Question: What sets the strength of a Tersoff Si–Si bond, the potential or its cutoff?

I am pulling on one Si–Si bond in a Tersoff-type model whose cosine cutoff runs from R₁ = 2.7 Å to R₂ = 3.0 Å. What is the largest force the bond can carry? How does that force scale with the well depth, the stiffness, and the width and position of the cutoff window, and where does the cutoff take over from the bond?

Answer

Two forces compete. The uncut bond has a maximum tension F, fixed by its depth, its stiffness and one shape parameter. The cutoff has to remove the remaining binding energy |V| within the width w = R₂ − R₁, and that contributes a term of up to π|V|/(2w). For the model set up below, your window makes the peak force 5.6 times F.

1. Model and conventions

The pair term of a Tersoff-type energy is f(r)V(r), with V = A e^(−θr) − bB e^(−λr), positive A, B and b, and θ > λ > 0. I hold the bond order b and all other terms of the energy fixed, so the force studied is the static derivative of this one term. Measuring the extension x = r − r₀ from the minimum of V, whose depth is D, gives the generalised Morse form

V = [D/(S − 1)] [e^(−θx) − S e^(−λx)],  S = θ/λ > 1.  (1)

Write U = −V for the binding energy that remains at extension x. Write G = dV/dr for the tension, counted positive when the bond pulls its atoms together:

G = [Dθ/(S − 1)] [e^(−λx) − e^(−θx)].  (2)

For x > 0 both U and G are positive, and U falls steadily from D to zero. The stiffness at the minimum is k = Dθλ.

The cutoff function is f = 1 below R₁, f = 0 above R₂, and

f = ½ [1 + cos(π(r − R₁)/w)]

in between. I take R₁ ≥ r₀, so that the cutoff leaves the minimum in place. With a prime for d/dr, the tension of the cut bond is

T = (fV)′ = fG + |f′|U,  |f′| = (π/(2w)) sin(π(r − R₁)/w) in the window.  (3)

The term |f′|U is the spurious force: it comes from the slope of the cutoff function. The strength of the cut bond is Tₘₐₓ, the maximum of T, since no extension balances a larger load. A subscript 1 marks a value at R₁, so x₁ = R₁ − r₀ and U₁ = U(R₁).

2. The intrinsic strength

At small extension, (2) expands to G = kx[1 − (θ + λ)x/2 + …]. At large extension it decays as e^(−λx), with a relative correction −e^(−(θ − λ)x). The maximum between these regimes lies where G′ = 0, that is, where θe^(−θx) = λe^(−λx):

xₘ = rₘ − r₀ = ln S/(θ − λ).  (4)

At this point e^(−λx) = S^(−1/(S − 1)), and e^(−θx) is smaller by the factor 1/S. The bracket in (2) is therefore S^(−1/(S − 1)) (S − 1)/S, and

F = Dλ S^(−1/(S − 1)).  (5)

The same substitution in (1) gives the binding energy left at the force maximum:

U(rₘ) = Fℓ,  ℓ = 1/λ + 1/θ.  (6)

So ℓ is the distance over which a constant force F would use up that energy. The inequality ln S < sinh(ln S) = (S² − 1)/(2S), divided by λ(S − 1), gives xₘ < ℓ/2, which is needed in section 5.

3. Dimensional analysis and the shape parameter

The tension depends on five parameters: D, k, S, x₁ and w. They contain two independent dimensions, energy and length. From D and k one forms the length L = √(D/k) = 1/√(θλ) and the force √(kD), which leaves three pure numbers:

Tₘₐₓ = √(kD) Φ(S, x₁/L, w/L).

Multiplying D and k by a common factor thus multiplies F and Tₘₐₓ alike and leaves their ratio unchanged.

For the uncut bond the last two arguments drop out. Put u = ln S, λ = 1/(L√S) and θ = √S/L in (4) and (5):

F = g √(kD),  g = exp[−(u/2) coth(u/2)],

xₘ = L u/(2 sinh(u/2)).

Nearly equal exponents, S → 1. The potential tends to −D(1 + x/L)e^(−x/L). Since (u/2) coth(u/2) = 1 + u²/12 + …,

F = (√(kD)/e) (1 − u²/12 + …),  xₘ = L (1 − u²/24 + …).

There is no term linear in u, so at given depth and stiffness the strength is insensitive to S in this regime. The function (u/2) coth(u/2) increases with u, which makes √(kD)/e an upper bound on F for the whole family. The ordinary Morse bond, S = 2, has F = Dλ/2 = √(kD/8).

Steep repulsion, S → ∞. Expanding S^(−1/(S − 1)) = exp[−ln S/(S − 1)] gives

F = Dλ (1 − (ln S)/S + …),  xₘ = (ln S/θ)(1 + 1/S + …).

Here the strength is the depth divided by the range 1/λ of the attraction, and g falls as S^(−1/2). The two leading forms of g, namely 1/e and S^(−1/2), cross at S = e².

4. Numbers for a silicon-like bond

I assume the round model parameters D = 2.3 eV, r₀ = 2.35 Å and S = 1.4 for a bond in the diamond lattice. Every force and length computed below is a result of this model.

The stiffness is fixed by the bulk modulus K. The second neighbours lie at d₂ = r₀√(8/3) = 3.84 Å, beyond R₂. With b unchanged under a small uniform dilation, the energy per atom E is then twice V(r), and the volume per atom is v = 8r³/(3√3). At the minimum,

K = v d²E/dv² = (2/9) k r₀²/v = k/(4√3 r₀).

The compiled elastic constants of silicon, C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018), give K = (C₁₁ + 2C₁₂)/3 = 97.8 GPa. It follows that

k = 9.94 eV/Å²,  L = 0.481 Å,
λ = 1.76 Å⁻¹,  θ = 2.46 Å⁻¹,  ℓ = 0.976 Å,
F = 1.74 eV/Å = 2.79 nN,  rₘ = 2.83 Å.

The bond is in the regime of nearly equal exponents: F lies 0.94% below √(kD)/e, and the leading correction u²/12 is 0.94%.

The other two pure numbers are x₁/L = 0.728 and w/L = 0.624. The intrinsic maximum rₘ lies inside your window. When the cutoff begins, the tension has reached G₁ = 0.957 F, while the remaining binding energy is still U₁ = 1.92 eV, or 84% of the well depth.

5. Bounds that hold at every width

The product fV goes from −U₁ at R₁ to zero at R₂. Integrating (3) across the window gives

∫ T dr = U₁.  (7)

The cutoff thus conserves the work of breaking the bond and compresses the last part of it into the width w. A maximum cannot be less than a mean, so Tₘₐₓ ≥ U₁/w. This argument uses the end values of f and not its shape, so it holds for any smooth switching function.

For an upper bound, use fG ≤ F and |f′|U ≤ πU₁/(2w) in (3). The ratio of these two scales is the control parameter of the problem:

Λ = πU₁/(2wF) = w*/w,  w* = πU₁/(2F).  (8)

The cosine cutoff also cannot lower the strength. If R₁ ≥ rₘ, the bond passes through its intrinsic maximum before f departs from 1, and Tₘₐₓ ≥ F. If R₁ < rₘ, put yₘ = rₘ − R₁, so that yₘ ≤ xₘ < ℓ/2 and, by (6), U₁ > Fℓ. There are two cases.

For w ≤ ℓ, the mean tension U₁/w already exceeds F.

For w > ℓ, the point rₘ lies in the window, at the phase s = πyₘ/(2w) < π/4. With f = cos²s, equations (3) and (6) give

T(rₘ)/F = 1 + sin s cos s (πℓ/w − tan s).

Now πℓ/w = 2sℓ/yₘ > 4s, while tan s < 4s/π on this interval, so the bracket is positive.

A cosine window that starts between r₀ and rₘ therefore raises the strength above F, whatever its width. Collecting the bounds,

max(1, 2Λ/π) ≤ Tₘₐₓ/F ≤ 1 + Λ.  (9)

The cutoff controls the strength for Λ ≫ 1 and the bond controls it for Λ ≪ 1, with the crossover at w ≈ w*. Your window has w* = 1.73 Å and Λ = 5.77, so Tₘₐₓ/F lies between 3.68 and 6.77. No other shape of f on the same window can get below the first of these numbers. To have Tₘₐₓ ≤ F from the same R₁, any shape needs a width of at least U₁/F = 1.10 Å.

6. Narrow window

Expand about the centre Rc = (R₁ + R₂)/2, where U and G take the values Uc and Gc. Put r = Rc + wφ/π with −π/2 ≤ φ ≤ π/2. Then f = (1 − sin φ)/2, and (3) becomes

T = (π/(2w)) U cos φ + ½ G (1 − sin φ).

The small parameter is a = wGc/(πUc), in terms of which U = Uc(1 − aφ + …). Near the peak φ is of order a, and through second order

T = (πUc/(2w)) [1 + a − 2aφ − φ²/2 + …].

One half of the term −2aφ comes from the fall of U across the window, the other half from the fall of f. The bracket is largest at φ = −2a, where it equals 1 + a + 2a². Hence

Tₘₐₓ = πUc/(2w) + Gc/2 + wGc²/(πUc) + O(w²),  (10)

and the peak lies a distance 2aw/π inside the centre. The leading term diverges as 1/w and is set by an energy, the binding left at the centre. The bond's own tension enters at the next order, with the weight f = ½.

For your window Uc = 1.66 eV, Gc = 1.74 eV/Å and a = 0.10. The three terms of (10) are 8.71, 0.871 and 0.174 eV/Å, and their sum is 9.752 eV/Å. Numerical maximisation of (3) gives

Tₘₐₓ = 9.750 eV/Å = 15.6 nN = 5.59 F,  at r = 2.83 Å.

The leading cutoff term supplies 89% of this peak.

If R₁ is held fixed while w shrinks, the centre moves too. Substituting Uc = U₁ − G₁w/2 + … and Gc = G₁ + … in (10) gives

Tₘₐₓ/F = Λ − (π − 2)G₁/(4F) + O(w).

The constant correction is negative, and these two terms give 5.50 for your window.

7. Wide window

Now let w grow at fixed R₁, and put y = r − R₁. At fixed y the cutoff function is f = 1 − π²y²/(4w²) + O(w⁻⁴), so that

T = G + (π²/(4w²)) (2yU − y²G) + O(w⁻⁴).

The result depends on which side of rₘ the window starts.

For R₁ < rₘ, the correction is evaluated at rₘ. Because G is stationary there, the shift of the maximum first affects its height at order w⁻⁴. Using G = F and U = Fℓ,

Tₘₐₓ/F = 1 + π² yₘ(2ℓ − yₘ)/(4w²) + O(w⁻⁴).  (11)

The excess over F thus decays as 1/w², faster than the bound Λ in (9). The reason is that the maximum stays near the start of the window, where the slope |f′| is itself of order y/w². In the model yₘ = 0.129 Å, and the excess is (0.761 Å/w)².

For R₁ > rₘ, G decreases throughout the window, so T ≤ G₁ + πU₁/(2w) there. The strength is then equal to F as soon as w ≥ πU₁/(2(F − G₁)). In this case the excess vanishes at a finite width.

The table gives Tₘₐₓ/F for R₁ = 2.7 Å. Its fourth row is the window that ends at the second-neighbour distance d₂.

w in Å | Λ | numerical | narrow form (10) | wide form (11)
0.10 | 17.3 | 17.1 | 17.1 | 58.9
0.30 | 5.77 | 5.59 | 5.60 | 7.43
0.60 | 2.89 | 2.81 | 2.80 | 2.61
1.14 | 1.52 | 1.62 | 1.55 | 1.45
2.00 | 0.866 | 1.19 | 0.916 | 1.14
5.00 | 0.346 | 1.03 | 0.158 | 1.02

The narrow form is the closer one in the rows with Λ > 1, and the wide form in the rows with Λ < 1, in agreement with the crossover at w*. Stretching the window all the way to the second neighbours still leaves the strength 62% above F.

The numerical strength is compared with the narrow form (10) and the wide form (11) in the figure, which shows Tₘₐₓ/F against w on logarithmic axes for the model bond at fixed R₁ = 2.7 Å. Your window lies on the narrow branch, where the strength falls roughly as 1/w and (10) is accurate. Around w* = 1.73 Å the numerical curve bends away from (10), and it then approaches F from above along (11).

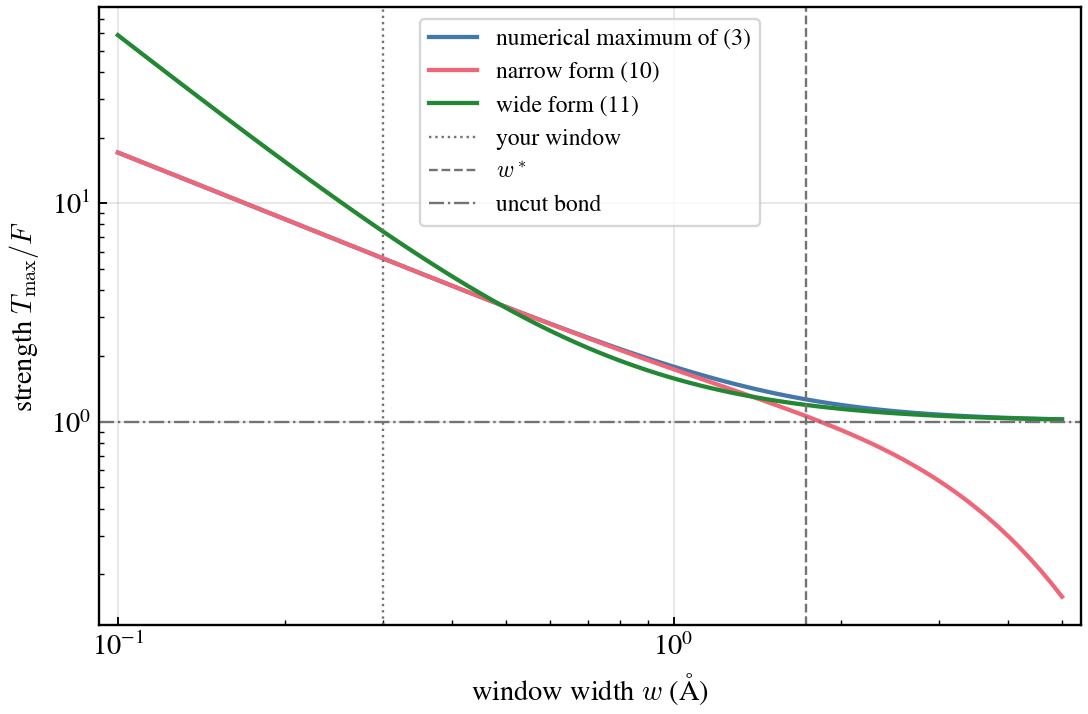

8. Moving the window

The position enters Λ through U₁. Inserting (1) and (5) in (8),

w* = w₀ e^(−λx₁) [1 − e^(−(θ − λ)x₁)/S],  w₀ = π S^(S/(S − 1))/(2(S − 1)λ).

For a window that starts close to the minimum, U₁ = D − kx₁²/2 + …, and so

w* = (πL/(2g)) [1 − x₁²/(2L²) + …].

The crossover width is largest at x₁ = 0, where it is 2.07 Å in the model. For a window that starts at rₘ, equation (6) gives w* = πℓ/2 = 1.53 Å. Far out it decays as w₀e^(−λx₁), with w₀ = 7.26 Å.

A narrow window far out produces a second peak of T, separate from the intrinsic one at rₘ. The two are equally high when (10) equals F. In the tail Gc ≈ λUc, so a ≈ λw/π, and with xc = Rc − r₀ the condition reads

(w₀/w) e^(−λxc) [1 − e^(−(θ − λ)xc)/S] (1 + λw/π + …) = 1.

Take the logarithm, and insert the leading solution e^(−λxc) = w/w₀ in the small term. To first order in each of the two corrections,

λxc = ln(w₀/w) + λw/π − (w/w₀)^(S − 1)/S.  (12)

The crossover position depends logarithmically on the width: at leading order, halving w moves it outward by (ln 2)/λ = 0.394 Å. For w = 0.3 Å, equation (12) gives Rc = 4.145 Å. Solving (10) = F numerically gives Rc = 4.135 Å, and the peak of (3) in that window is 1.01 F.

That window begins at 3.99 Å, beyond d₂, so the second neighbours of the lattice would enter the energy with f = 1. Conversely, a window of your width that ends at or before d₂ has U₁ ≥ U(d₂ − w). By (7) its peak is at least 1.32 F, for any shape of f. In this model no window of your width can both exclude the second neighbours and keep the strength at F.

The second peak itself disappears when a far window is wide enough. Keep just the attractive exponential, so that U = U₁e^(−λy) and G = λU, and put ψ = πy/w and a = λw/π. Equation (3) becomes

T = (πU₁/(2w)) e^(−aψ) [sin ψ + a(1 + cos ψ)].

Its slope has the sign of cos ψ − 2a sin ψ − a²(1 + cos ψ). With t = tan(ψ/2), that is the sign of 1 − 2a² − 4at − t². The peak is therefore at

tan(ψ/2) = √(1 + 2a²) − 2a.

For small a this gives ψ = π/2 − 2a, as in section 6. As a grows, the peak moves toward R₁ and reaches it at a = 1/√2. For w ≥ π/(√2 λ), which is 1.26 Å in the model, the tension in a pure exponential tail decreases through the whole window.

9. The stiffness scales more steeply than the force

Differentiating (3) gives T′ = fG′ + 2f′G − f″U. The slope f′ vanishes at both ends of the window, but f″ jumps from 0 to −π²/(2w²) at R₁ and from +π²/(2w²) to 0 at R₂. The tension is thus continuous, while the stiffness jumps upward by

ΔT′ = π²U/(2w²)

at each end, with U taken at that end. As w → 0, the work done in the window tends to a constant, the peak force grows as 1/w, and the stiffness jump grows as 1/w².

For your window the jump is 10.6 k at R₁ and 7.76 k at R₂. The jump at R₁ falls to the equilibrium stiffness k at the width π√(U₁/(2k)) = 0.977 Å.

10. Dependence on the bond order

Finally, compare bonds with different fixed bond orders by multiplying b by a factor q. This multiplies the attractive term of (1) by q. The result is again of the form (1), with the same θ and λ, and with

r₀ → r₀ − (ln q)/(θ − λ),  D → D q^(S/(S − 1)).

By (4) and (5), rₘ shifts along with r₀, and F scales as q^(S/(S − 1)), a power of 3.5 in the model. The premise that the minimum lies at or below R₁ holds for q ≥ e^(−(θ − λ)x₁) = 0.782, where x₁ and yₘ keep their values for q = 1. The intrinsic maximum moves below the window for q > e^((θ − λ)yₘ) = 1.09.

The binding energy at the fixed distance R₁ is linear in q. At q = 1 its logarithmic derivative is

n = d ln U₁/d ln q = 1/[1 − e^(−(θ − λ)x₁)/S],

which is smaller than S/(S − 1) for every x₁ > 0. From (8),

d ln Λ/d ln q = n − S/(S − 1) < 0.

In the model n = 2.27 and this slope is −1.23. Lowering the bond order reduces the intrinsic strength faster than it reduces the cutoff force, so the same window distorts a weaker bond by a larger factor Λ.